Worked problem: logarithmic penetration of a graded boron etch stop

Problem

A wafer for a backside-illuminated image sensor is thinned from the back in an alkaline etchant. A boron-doped etch stop lies between the substrate and the sensor layer. Depth x is measured toward the sensor layer from the plane where the stop begins. Within the stop, 0 ≤ x ≤ d, the boron concentration is

C(x) = C₁ exp(x/L),

with L = 100 nm and the assumed values C₁ = 2 × 10¹⁹ cm⁻³ and d = 200 nm. Assume a constant etch rate R₁ = 20 nm/s in the substrate and the rate R = R₁(C₁/C)⁴ in the stop. The profile is fixed in time, and each site on the wafer etches along x independently of the others. The substrate left after grinding ranges from h_A = 9 µm at site A to h_B = 11 µm at site B.

(a) Derive the depth x(t) of the front a time t after it reaches x = 0.
(b) Find the depths at A and B after a total etch time T = 800 s.
(c) How much more silicon is removed at A if its time in the stop is doubled?
(d) Which total times keep the depth spread at or below w = 5 nm without breaking through the stop?

Solution

(a) Inserting the profile into the rate law gives

dx/dt = R₁ exp(−4x/L).

Separating variables, with x(0) = 0,

t = (1/R₁) ∫₀ˣ exp(4x′/L) dx′ = τ[exp(4x/L) − 1],  (1)

where τ = L/(4R₁) = 1.25 s. Inversion yields

x(t) = (L/4) ln(1 + 4R₁t/L) = (L/4) ln(1 + t/τ),  (2)

valid for t ≥ 0 as long as x ≤ d. Along this path R = R₁/(1 + t/τ) and C = C₁(1 + t/τ)^(1/4).

(b) The front reaches the stop after h_A/R₁ = 450 s at A and h_B/R₁ = 550 s at B, leaving t_A = 350 s and t_B = 250 s in the stop. By (2),

x_A = (25 nm) ln(281) = 141.0 nm,

x_B = (25 nm) ln(201) = 132.6 nm.

Both are less than d. At A the concentration at the front is 8.19 × 10¹⁹ cm⁻³ and the rate has fallen to 0.0712 nm/s. The initial spread of 2 µm has shrunk to 8.38 nm, by a factor of 239.

(c) Provided x(2t) ≤ d, equation (2) gives

x(2t) − x(t) = (L/4) ln[2 − τ/(τ + t)].

This increment stays below (L/4) ln 2 = 17.33 nm and approaches that value, which is independent of R₁, for t ≫ τ. At A, a further 350 s removes 17.28 nm and brings the front to 158.2 nm, still within the stop.

(d) The head start of A over B is δ = (h_B − h_A)/R₁ = 100 s. With both fronts in the stop, (2) gives

x_A − x_B = (L/4) ln[1 + δ/(τ + t_B)],

which decreases as t_B = T − h_B/R₁ grows. Setting the spread equal to w gives the shortest time,

T_min = h_B/R₁ − τ + δ/[exp(4w/L) − 1] = 1000 s.

Site A leads and therefore breaks through first. Equation (1) with x = d gives the longest time,

T_max = h_A/R₁ + τ[exp(4d/L) − 1] = 4175 s.

The model stop thus meets both requirements for total etch times from 1000 s to 4175 s.

The two limits of part (d) appear when the depths x_A and x_B from (2) are plotted against the total etch time T on a logarithmic axis, with L = 100 nm, R₁ = 20 nm/s and a head start δ = 100 s for A. The front at B quickly closes in on that at A, and the gap between the curves narrows to w = 5 nm at T_min. Both fronts then creep on until A reaches d = 200 nm at T_max; above d the curves only continue (2) beyond its range of validity.

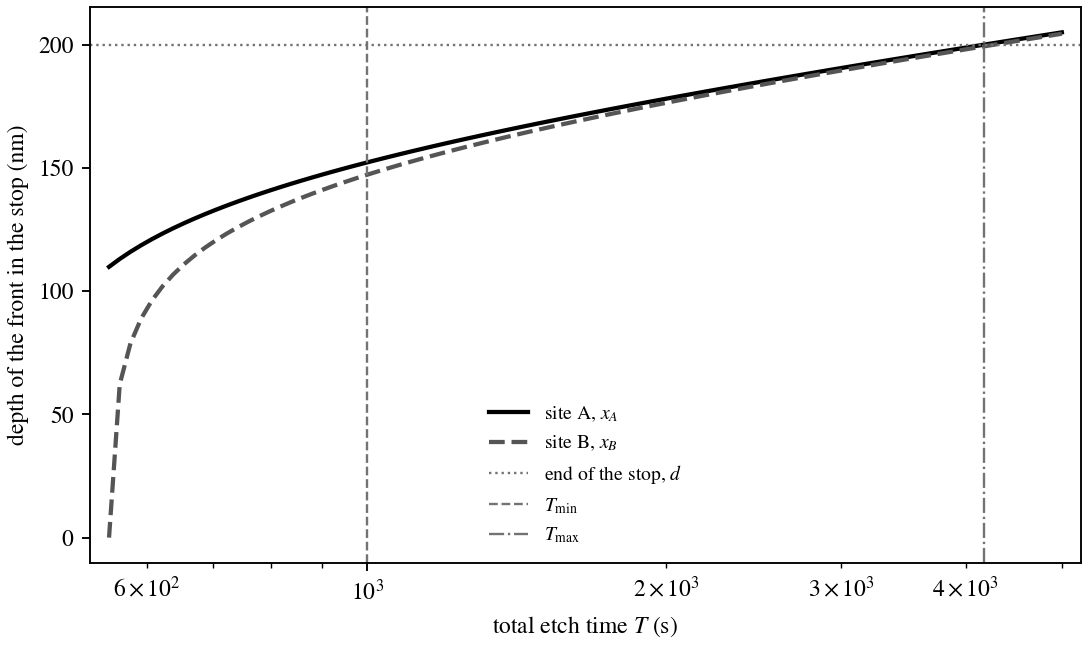

